\section{Fluorinating hafnium oxide with SF$_4$ or with HF: one offset for all metals}

The modification step considered here turns a metal oxide into its fluoride, for example HfO$_2$ into HfF$_4$ at 250~$^\circ$C. The fluorine comes either from HF, which leaves as H$_2$O, or from SF$_4$, which leaves as SO$_2$. Counted per fluorine atom transferred, the standard free energies of the two reactions differ by an amount in which the metal does not appear. This page states the result, derives it in two ways, lists what each derivation assumes, and applies it to the choice of fluorinating agent.

\subsection{Statement and conventions}

Let the metal M have oxidation state $n$ in both solids. Per metal atom the oxide is MO$_{n/2}$ and the fluoride is MF$_n$. For hafnium $n=4$. The two fluorination reactions are
\begin{equation}
\mathrm{MO}_{n/2}(s)+n\,\mathrm{HF}(g)\rightarrow \mathrm{MF}_n(s)+\tfrac{n}{2}\,\mathrm{H_2O}(g),
\label{eq:hf}
\end{equation}
\begin{equation}
\mathrm{MO}_{n/2}(s)+\tfrac{n}{4}\,\mathrm{SF_4}(g)\rightarrow \mathrm{MF}_n(s)+\tfrac{n}{4}\,\mathrm{SO_2}(g).
\label{eq:sf}
\end{equation}
Each transfers $n$ fluorine atoms to one metal atom. The third reaction contains no metal:
\begin{equation}
\mathrm{SF_4}(g)+2\,\mathrm{H_2O}(g)\rightarrow \mathrm{SO_2}(g)+4\,\mathrm{HF}(g).
\label{eq:gas}
\end{equation}

Write $\Delta_{\rm HF}$, $\Delta_{\rm SF}$ and $\Delta_{\rm gas}$ for the standard Gibbs energies of reactions \eqref{eq:hf}, \eqref{eq:sf} and \eqref{eq:gas} as written, in energy per mole of reaction. All three refer to the same temperature $T$. The standard state of a gas is the ideal gas at $p^\circ=1$~bar, and that of a solid is the pure solid at $p^\circ$. The result is
\begin{equation}
\frac{\Delta_{\rm SF}-\Delta_{\rm HF}}{n}=\frac{\Delta_{\rm gas}}{4}.
\label{eq:result}
\end{equation}
The left side is the offset per mole of fluorine atoms transferred. Per mole of metal atoms the difference is $n\Delta_{\rm gas}/4$, which depends on the metal through its oxidation state. For hafnium it equals $\Delta_{\rm gas}$ itself.

\subsection{First derivation: subtracting the reactions}

The Gibbs energy is a function of state. The standard Gibbs energy of a reaction is therefore the sum of the standard molar Gibbs energies $g_i$ of the products minus that of the reactants, each weighted by its stoichiometric coefficient. All $g_i$ are counted from the same reference, the elements at temperature $T$. For the two fluorinations this gives
\begin{equation}
\Delta_{\rm HF}=g_{\mathrm{MF}_n}+\tfrac{n}{2}\,g_{\mathrm{H_2O}}-g_{\mathrm{MO}_{n/2}}-n\,g_{\mathrm{HF}},
\label{eq:dhf}
\end{equation}
\begin{equation}
\Delta_{\rm SF}=g_{\mathrm{MF}_n}+\tfrac{n}{4}\,g_{\mathrm{SO_2}}-g_{\mathrm{MO}_{n/2}}-\tfrac{n}{4}\,g_{\mathrm{SF_4}}.
\label{eq:dsf}
\end{equation}

Subtract \eqref{eq:dhf} from \eqref{eq:dsf}. The fluoride enters both lines with coefficient $+1$ and the oxide with coefficient $-1$, so both solids drop out:
\begin{equation}
\Delta_{\rm SF}-\Delta_{\rm HF}
=\tfrac{n}{4}\,g_{\mathrm{SO_2}}-\tfrac{n}{4}\,g_{\mathrm{SF_4}}
-\tfrac{n}{2}\,g_{\mathrm{H_2O}}+n\,g_{\mathrm{HF}}.
\end{equation}
Take out the common factor $n/4$:
\begin{equation}
\Delta_{\rm SF}-\Delta_{\rm HF}
=\tfrac{n}{4}\left(g_{\mathrm{SO_2}}+4g_{\mathrm{HF}}-g_{\mathrm{SF_4}}-2g_{\mathrm{H_2O}}\right).
\end{equation}
The bracket is $\Delta_{\rm gas}$ by the coefficients of reaction \eqref{eq:gas}. Division by $n$ gives \eqref{eq:result}.

\paragraph{A model with numbers.} The following values of $g_i$ at 250~$^\circ$C are assumed parameters of a model, so the results belong to the model. The gases have
\begin{center}
\begin{tabular}{lcccc}
gas & HF & H$_2$O & SF$_4$ & SO$_2$\\
assumed $g_i$ (kJ/mol) & $-275$ & $-220$ & $-680$ & $-300$
\end{tabular}
\end{center}
Metal A has the hafnium stoichiometry, $n=4$, with an assumed $-1050$~kJ/mol for the oxide and $-1790$~kJ/mol for the fluoride. Metal B is trivalent, $n=3$, with an assumed $-750$~kJ/mol for MO$_{3/2}$ and $-1380$~kJ/mol for MF$_3$. Equations \eqref{eq:dhf} and \eqref{eq:dsf} then give, in kJ per mole of fluorine atoms,
\begin{center}
\begin{tabular}{lccc}
 & $\Delta_{\rm HF}/n$ & $\Delta_{\rm SF}/n$ & difference\\
metal A & $-20.0$ & $-90.0$ & $-70.0$\\
metal B & $-45.0$ & $-115.0$ & $-70.0$
\end{tabular}
\end{center}
The gas values alone give $\Delta_{\rm gas}=-280.0$~kJ/mol. One quarter of it is $-70.0$~kJ/mol, or $-0.725$~eV per fluorine atom, in agreement with the last column.

\subsection{Second derivation: one gas mixture and the second law}

This route assigns no free energy to any single substance. It starts from the equilibrium constants of the three reactions and uses Kelvin's statement of the second law: a cyclic process that exchanges heat with a single reservoir at one temperature cannot deliver net work.

\paragraph{Step 1: a mixture in which both fluorinations are at equilibrium.} Take a vessel at temperature $T$ and total pressure $p^\circ$ that holds both pure solids and all four gases. Treat the gases as ideal and write their partial pressures, divided by $p^\circ$, as
\begin{equation}
x=\frac{p_{\mathrm{HF}}}{p^\circ},\quad
y=\frac{p_{\mathrm{H_2O}}}{p^\circ},\quad
u=\frac{p_{\mathrm{SF_4}}}{p^\circ},\quad
v=\frac{p_{\mathrm{SO_2}}}{p^\circ}.
\end{equation}
The pure solids are at their standard pressure and have activity 1. By the law of mass action, reactions \eqref{eq:hf} and \eqref{eq:sf} are at equilibrium when
\begin{equation}
\frac{y^{n/2}}{x^{n}}=K_{\rm HF},\qquad
\left(\frac{v}{u}\right)^{n/4}=K_{\rm SF}.
\label{eq:two}
\end{equation}
Solved for the product gases, these conditions read
\begin{equation}
y=K_{\rm HF}^{2/n}\,x^2,\qquad v=K_{\rm SF}^{4/n}\,u .
\label{eq:solved}
\end{equation}
The pressures must also add up to $p^\circ$, so $x+y+u+v=1$, and hence
\begin{equation}
u=\frac{1-x-K_{\rm HF}^{2/n}x^2}{1+K_{\rm SF}^{4/n}} .
\label{eq:u}
\end{equation}
For a small enough positive $x$ the numerator is positive. Then all four pressures are positive, and the mixture exists.

\paragraph{Step 2: the gas reaction is at equilibrium in the same mixture.} Let the three reactions be controllable one by one, so that each can be blocked while another runs. Let the vessel hold $N$ moles of gas and more than $\varepsilon$ moles of each solid, and carry out this cycle:
\begin{enumerate}
\item Run reaction \eqref{eq:sf} forward by $\varepsilon$ moles. This consumes $n\varepsilon/4$ of SF$_4$, makes $n\varepsilon/4$ of SO$_2$, and turns $\varepsilon$ of oxide into fluoride.
\item Run reaction \eqref{eq:hf} backward by $\varepsilon$ moles. This consumes $n\varepsilon/2$ of H$_2$O, makes $n\varepsilon$ of HF, and turns the fluoride back into oxide.
\item Run reaction \eqref{eq:gas} backward by $n\varepsilon/4$ moles. This consumes $n\varepsilon/4$ of SO$_2$ and $n\varepsilon$ of HF, and returns $n\varepsilon/4$ of SF$_4$ and $n\varepsilon/2$ of H$_2$O.
\end{enumerate}
After the third step every amount has its initial value. The volume has returned as well, so the total work against the constant pressure $p^\circ$ is zero.

The first two steps start from equilibrium. They change the composition of the gas by amounts of order $\varepsilon/N$, so the work needed per mole of reaction is of that order too, and their total work is of order $\varepsilon^2/N$. It vanishes when $N\to\infty$ at fixed $\varepsilon$.

Now suppose that reaction \eqref{eq:gas} were out of equilibrium in the mixture, with the backward direction spontaneous. A reversible device coupled to it could then draw a positive useful work $w$ per mole of reaction. In the limit of large $N$ the cycle would deliver
\begin{equation}
W=\frac{n\varepsilon}{4}\,w>0
\end{equation}
while exchanging heat with a single reservoir at $T$. Kelvin's statement forbids this. If the forward direction were spontaneous, the same cycle run in reverse would deliver positive work, which is forbidden too. Reaction \eqref{eq:gas} is therefore at equilibrium in the mixture.

\paragraph{Step 3: relation between the constants.} The law of mass action now applies to reaction \eqref{eq:gas} with the same four pressures. Insert \eqref{eq:solved}:
\begin{equation}
K_{\rm gas}=\frac{v\,x^4}{u\,y^2}
=\frac{K_{\rm SF}^{4/n}\,u\,x^4}{u\,K_{\rm HF}^{4/n}\,x^4}
=\left(\frac{K_{\rm SF}}{K_{\rm HF}}\right)^{4/n}.
\label{eq:k}
\end{equation}
The freely chosen $x$ cancels, as it must for a constant that depends on temperature alone. Take logarithms, multiply by $-RT$, and use $\Delta=-RT\ln K$ for each of the three reactions:
\begin{equation}
\Delta_{\rm gas}=\frac{4}{n}\left(\Delta_{\rm SF}-\Delta_{\rm HF}\right).
\end{equation}
Division by 4 gives \eqref{eq:result} again.

\paragraph{The mixture for model metal A.} At $T=523.15$~K choose $x=0.005$. The model constants and equations \eqref{eq:solved} and \eqref{eq:u} give $y=0.246$, $v=0.749$ and $\ln u=-83.1$. The quotient of reaction \eqref{eq:gas} in this mixture has the logarithm
\begin{equation}
\ln\frac{v\,x^4}{u\,y^2}=64.4,
\end{equation}
and the gas values of the first derivation give $-\Delta_{\rm gas}/RT=64.4$.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The oxide and the fluoride are the same in both reactions, in composition and in phase.
\item The metal keeps its oxidation state, and the conversion follows \eqref{eq:hf} and \eqref{eq:sf}, with H$_2$O and SO$_2$ as the gaseous products.
\item All free energies refer to one temperature and one set of standard states.
\end{itemize}

The first route adds that the Gibbs energy is a function of state and that every substance has a standard molar value on a common reference. It needs no equilibrium, no coexistence of the two solids and no equation of state for a working gas.

The second route adds more physical premises. The gases in the vessel are ideal, the solids are pure, and both solids are present together. The reactions can be blocked one by one and coupled to a reversible device. The second law in Kelvin's form takes the place of the table of molar values, and $\Delta=-RT\ln K$ translates constants into free energies.

Reaction rates enter neither derivation. Equation \eqref{eq:result} compares driving forces and gives no etch rate.

The shared premises can be relaxed one at a time. Suppose the SF$_4$ reaction leaves the fluoride in a form whose molar Gibbs energy is higher by $\gamma$ than that of the form left by HF. Then \eqref{eq:dsf} gains the term $\gamma$, and the offset becomes
\begin{equation}
\frac{\Delta_{\rm SF}-\Delta_{\rm HF}}{n}=\frac{\Delta_{\rm gas}}{4}+\frac{\gamma}{n}.
\end{equation}
The added term depends on the metal.

Suppose instead that SF$_4$ leaves as SOF$_2$. Each molecule then gives up two fluorine atoms, and the reaction becomes
\begin{equation}
\mathrm{MO}_{n/2}+\tfrac{n}{2}\,\mathrm{SF_4}\rightarrow\mathrm{MF}_n+\tfrac{n}{2}\,\mathrm{SOF_2}.
\end{equation}
Subtracting \eqref{eq:hf} leaves $n/2$ times the reaction $\mathrm{SF_4}+\mathrm{H_2O}\rightarrow\mathrm{SOF_2}+2\,\mathrm{HF}$. The offset per fluorine atom is again independent of the metal, but it is now one half of the standard free energy of this other gas reaction.

\subsection{Using the offset}

\paragraph{When SF$_4$ reverses the sign.} By \eqref{eq:result}, $\Delta_{\rm SF}$ is negative exactly when
\begin{equation}
\frac{\Delta_{\rm HF}}{n}<-\frac{\Delta_{\rm gas}}{4}.
\end{equation}
In the model the right side is $70.0$~kJ/mol. An oxide whose HF fluorination has a positive standard free energy below this limit, per mole of fluorine atoms, has a negative one with SF$_4$.

The solids' contribution per mole of fluorine atoms, $(g_{\mathrm{MF}_n}-g_{\mathrm{MO}_{n/2}})/n$, is varied in the plot of $\Delta_{\rm HF}/n$ and $\Delta_{\rm SF}/n$, with the gases held at their model values for 250~$^\circ$C. The two lines are parallel and cross zero at $-165.0$~kJ/mol for HF and $-95.0$~kJ/mol for SF$_4$; between these values only the SF$_4$ reaction has a negative standard free energy. Both model metals lie to the left of this window, where both reactions have negative values.

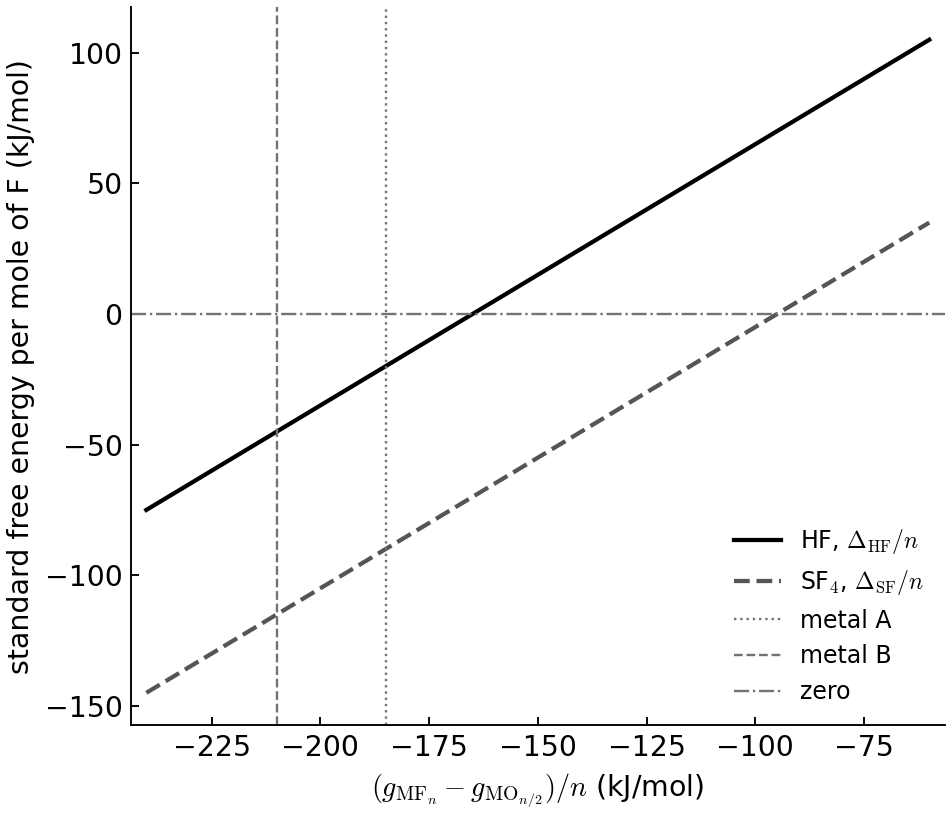

\paragraph{Selectivity between two oxides.} Write \eqref{eq:result} for metals A and B at the same temperature and subtract. The gas term cancels:
\begin{equation}
\left(\frac{\Delta_{\rm SF}}{n}\right)_{\!A}-\left(\frac{\Delta_{\rm SF}}{n}\right)_{\!B}
=\left(\frac{\Delta_{\rm HF}}{n}\right)_{\!A}-\left(\frac{\Delta_{\rm HF}}{n}\right)_{\!B}.
\end{equation}
Changing the fluorinating agent shifts both oxides equally and keeps their separation per fluorine atom. For the two model metals the separation is $25.0$~kJ/mol with HF and $25.0$~kJ/mol with SF$_4$. A sign difference between two oxides can still appear or vanish, because the common shift can carry one of them across zero and leave the other on its side.

\paragraph{Working pressures.} For ideal gases and pure solids, the reaction free energy at given partial pressures is the standard value plus $RT$ times the logarithm of the reaction quotient. The pressure dependence of the solids is left out in this model. Let the HF and SF$_4$ exposures take place separately, each with its own reactant and product pressures. Per mole of fluorine atoms, the offset between the actual free energies is then
\begin{equation}
\frac14\left[\Delta_{\rm gas}+RT\ln\frac{p_{\mathrm{SO_2}}\,p_{\mathrm{HF}}^4}{p_{\mathrm{SF_4}}\,p_{\mathrm{H_2O}}^2\,(p^\circ)^2}\right].
\label{eq:work}
\end{equation}
The metal is absent here too, because the activities of the pure solids are 1. With 10~Pa of the fluorinating gas and 0.1~Pa of its product in each exposure, the model offset at 250~$^\circ$C is $-85.0$~kJ/mol. It is more negative than the standard offset of $-70.0$~kJ/mol.

\paragraph{Temperature.} Equation \eqref{eq:result} holds at each temperature at which the shared premises hold. Within a range where the phases stay the same, it can be differentiated. With $\Delta S=-\mathrm{d}\Delta/\mathrm{d}T$ for each standard reaction entropy,
\begin{equation}
\frac{\Delta S_{\rm SF}-\Delta S_{\rm HF}}{n}=\frac{\Delta S_{\rm gas}}{4}.
\end{equation}
Adding $T$ times this line to \eqref{eq:result} gives the same relation for the standard reaction enthalpies. The offset thus changes with temperature at the rate $-\Delta S_{\rm gas}/4$, whichever metal is fluorinated.